\section*{Radiation resistance of a membrane dipole above a ground plane}

\subsection*{Problem}

A thin, centre-fed dipole of length $\ell = 200\,\mu\mathrm{m}$ lies on a membrane at height $h = 100\,\mu\mathrm{m}$ above a parallel reflector and is driven at $f = 140\,\mathrm{GHz}$. Use the following model. The reflector is an infinite, perfectly conducting plane at $z=0$. Everything above it, including the membrane, has the permittivity and permeability of vacuum. The dipole lies along $x$, and its current is assumed to be triangular at every height,
\begin{equation}
I(x) = I_0\left(1-\frac{2|x|}{\ell}\right), \qquad |x|\le \frac{\ell}{2}.
\end{equation}
Ohmic loss is an assumed series resistance $R_{\mathrm{loss}} = 1\,\Omega$, referred to the feed current and independent of height. All results are those of this model.

\begin{enumerate}
\item[(a)] Find the radiation resistance $R_{\mathrm{free}}$ without the reflector.
\item[(b)] Derive the radiation resistance $R_{\mathrm{rad}}$ with the reflector and its limit for $kh\ll1$, where $k$ is the wavenumber.
\item[(c)] Find the radiation efficiency at $h$, $h/2$ and $h/4$. When does it scale as $h^2$?
\item[(d)] Find the lowest height at which half of the accepted power is radiated.
\end{enumerate}

\subsection*{Solution}

We use peak phasors with time dependence $e^{j\omega t}$, so a radiated power $P$ defines the resistance $2P/|I_0|^2$. The angle $\theta$ is measured from the $z$ axis and $\phi$ from the $x$ axis. The wave impedance is $Z_0=\mu_0c=377\,\Omega$, and $k=2\pi f/c=2.93\,\mathrm{mm}^{-1}$. Hence $k\ell=0.587$ and $kh=0.293$.

\paragraph{(a) Dipole in free space.}
The far field is proportional to the Fourier transform of the current. With $q=k\sin\theta\cos\phi$,
\begin{equation}
\int_{-\ell/2}^{\ell/2} I(x)\,e^{jqx}\,dx=\frac{I_0\ell}{2}\,S,
\qquad S=\left[\frac{\sin(q\ell/4)}{q\ell/4}\right]^2 .
\end{equation}
The short-dipole approximation sets $S=1$. Since $1-(k\ell)^2/24\le S^2\le1$ in every direction, keeping $S$ would lower each radiation resistance below by at most $1.4\,\%$, whatever the height.

The Hertzian-dipole formula for the current moment $I_0\ell/2$ gives the power per unit solid angle,
\begin{equation}
U_0=\frac{Z_0k^2}{32\pi^2}\left|\frac{I_0\ell}{2}\right|^2\left(1-\sin^2\theta\cos^2\phi\right).
\end{equation}
The angular factor integrates to $8\pi/3$ over the sphere, so
\begin{equation}
R_{\mathrm{free}}=\frac{Z_0(k\ell)^2}{24\pi}=1.72\,\Omega .
\end{equation}

\paragraph{(b) Dipole above the reflector.}
The tangential electric field vanishes on the plane. By image theory, the field for $z>0$ is that of the dipole at $z=h$ plus an opposite current at $z=-h$. The far field is therefore multiplied by
\begin{equation}
e^{jkh\cos\theta}-e^{-jkh\cos\theta}=2j\sin(kh\cos\theta).
\end{equation}
The intensity is $4U_0\sin^2(kh\cos\theta)$ above the plane and zero below it. With $u=\cos\theta$, the angular factor of $U_0$ integrates over $\phi$ to $\pi(1+u^2)$. Integrating over the upper hemisphere and dividing by $8\pi/3$ gives, at equal feed current,
\begin{equation}\label{eq:integral}
\rho\equiv\frac{R_{\mathrm{rad}}}{R_{\mathrm{free}}}
=\frac32\int_0^1(1+u^2)\sin^2(khu)\,du .
\end{equation}
Write $\sin^2(khu)=(1-\cos\xi u)/2$ with $\xi=2kh$, and integrate the term $u^2\cos\xi u$ twice by parts:
\begin{equation}\label{eq:closed}
\rho=1-\frac32\left(\frac{\sin\xi}{\xi}+\frac{\cos\xi}{\xi^2}-\frac{\sin\xi}{\xi^3}\right).
\end{equation}
For small heights, insert $y^2-y^4/3\le\sin^2y\le y^2$ into Eq.~\eqref{eq:integral}:
\begin{equation}\label{eq:bounds}
\frac45(kh)^2\left[1-\frac{3}{14}(kh)^2\right]\le\rho\le\frac45(kh)^2 .
\end{equation}
It follows that
\begin{equation}\label{eq:small}
\boxed{\frac{R_{\mathrm{rad}}}{R_{\mathrm{free}}}\simeq\frac45(kh)^2\qquad(kh\ll1).}
\end{equation}
The fields of dipole and image cancel at zeroth order in $kh$, which leaves an amplitude linear in $h$ and a power quadratic in $h$.

At the given height Eq.~\eqref{eq:closed} yields $\rho=0.0676$, and Eq.~\eqref{eq:small} yields $0.0689$, which is $1.9\,\%$ higher. The reflector thus lowers the radiation resistance by a factor of $14.8$, to
\begin{equation}
R_{\mathrm{rad}}=0.0676\times1.72\,\Omega=0.116\,\Omega .
\end{equation}

\paragraph{(c) Efficiency.}
The radiation efficiency $\eta$ is the radiated power divided by the power accepted at the feed. Both resistances are referred to the same current, so
\begin{equation}\label{eq:eta}
\eta=\frac{\rho R_{\mathrm{free}}}{\rho R_{\mathrm{free}}+R_{\mathrm{loss}}} .
\end{equation}
Without the reflector, $\rho=1$ and $\eta=63.2\,\%$. With it, Eqs.~\eqref{eq:closed} and \eqref{eq:eta} give:

\begin{center}
\begin{tabular}{cccc}
\hline
Height ($\mu$m) & $kh$ & $\rho$ (\%) & $\eta$ (\%) \\
\hline
100 & 0.293 & 6.76 & 10.4 \\
50 & 0.147 & 1.71 & 2.86 \\
25 & 0.0734 & 0.430 & 0.734 \\
\hline
\end{tabular}
\end{center}

For $kh\ll1$, substituting Eq.~\eqref{eq:small} into Eq.~\eqref{eq:eta} gives
\begin{equation}
\eta\simeq\frac{h^2}{h^2+h_c^2},\qquad
h_c=\frac1k\sqrt{\frac{5R_{\mathrm{loss}}}{4R_{\mathrm{free}}}}=290\,\mu\mathrm{m}.
\end{equation}
The law $\eta\simeq(h/h_c)^2$ therefore needs a second condition besides $kh\ll1$: the loss must dominate, $R_{\mathrm{rad}}\ll R_{\mathrm{loss}}$, or equivalently $h\ll h_c$. In the table the first halving of the height divides the efficiency by $3.64$ and the second by $3.90$, approaching the factor 4 of the square law.

\paragraph{(d) Height for an efficiency of one half.}
Equation~\eqref{eq:eta} requires $\rho=R_{\mathrm{loss}}/R_{\mathrm{free}}=0.581$. The small-height limit, Eq.~\eqref{eq:small}, would put this point at $h_c$, but $kh_c=0.852$ does not satisfy $kh\ll1$, so we solve Eq.~\eqref{eq:closed} numerically. The integrand of Eq.~\eqref{eq:integral} increases with $h$ for $0<kh<\pi/2$, so a root in this interval is the lowest one. It lies at $kh=0.937$, that is,
\begin{equation}
h_{1/2}=319\,\mu\mathrm{m}.
\end{equation}
This exceeds $h_c$, as the upper bound in Eq.~\eqref{eq:bounds} requires. To raise the efficiency of the model dipole from $10.4\,\%$ to one half, its distance from the reflector must grow by a factor of $3.19$.

The radiation efficiency $\eta$ is plotted against height on logarithmic axes, together with its two approximations, for $\ell = 200\,\mu\mathrm{m}$, $f = 140\,\mathrm{GHz}$ and $R_{\mathrm{loss}} = 1\,\Omega$. The square law $(h/h_c)^2$ holds only well below $h_c = 290\,\mu\mathrm{m}$, where the loss dominates. The form $h^2/(h^2+h_c^2)$ follows the bend of the full result but lies above it, reaching one half at $h_c$ instead of at $h_{1/2} = 319\,\mu\mathrm{m}$.

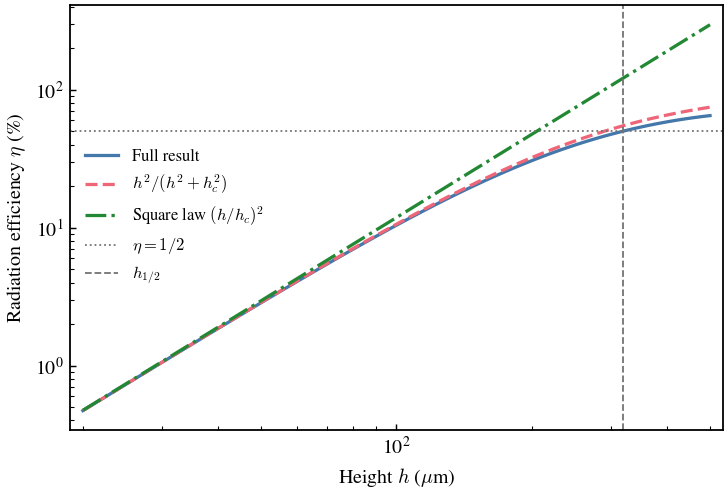

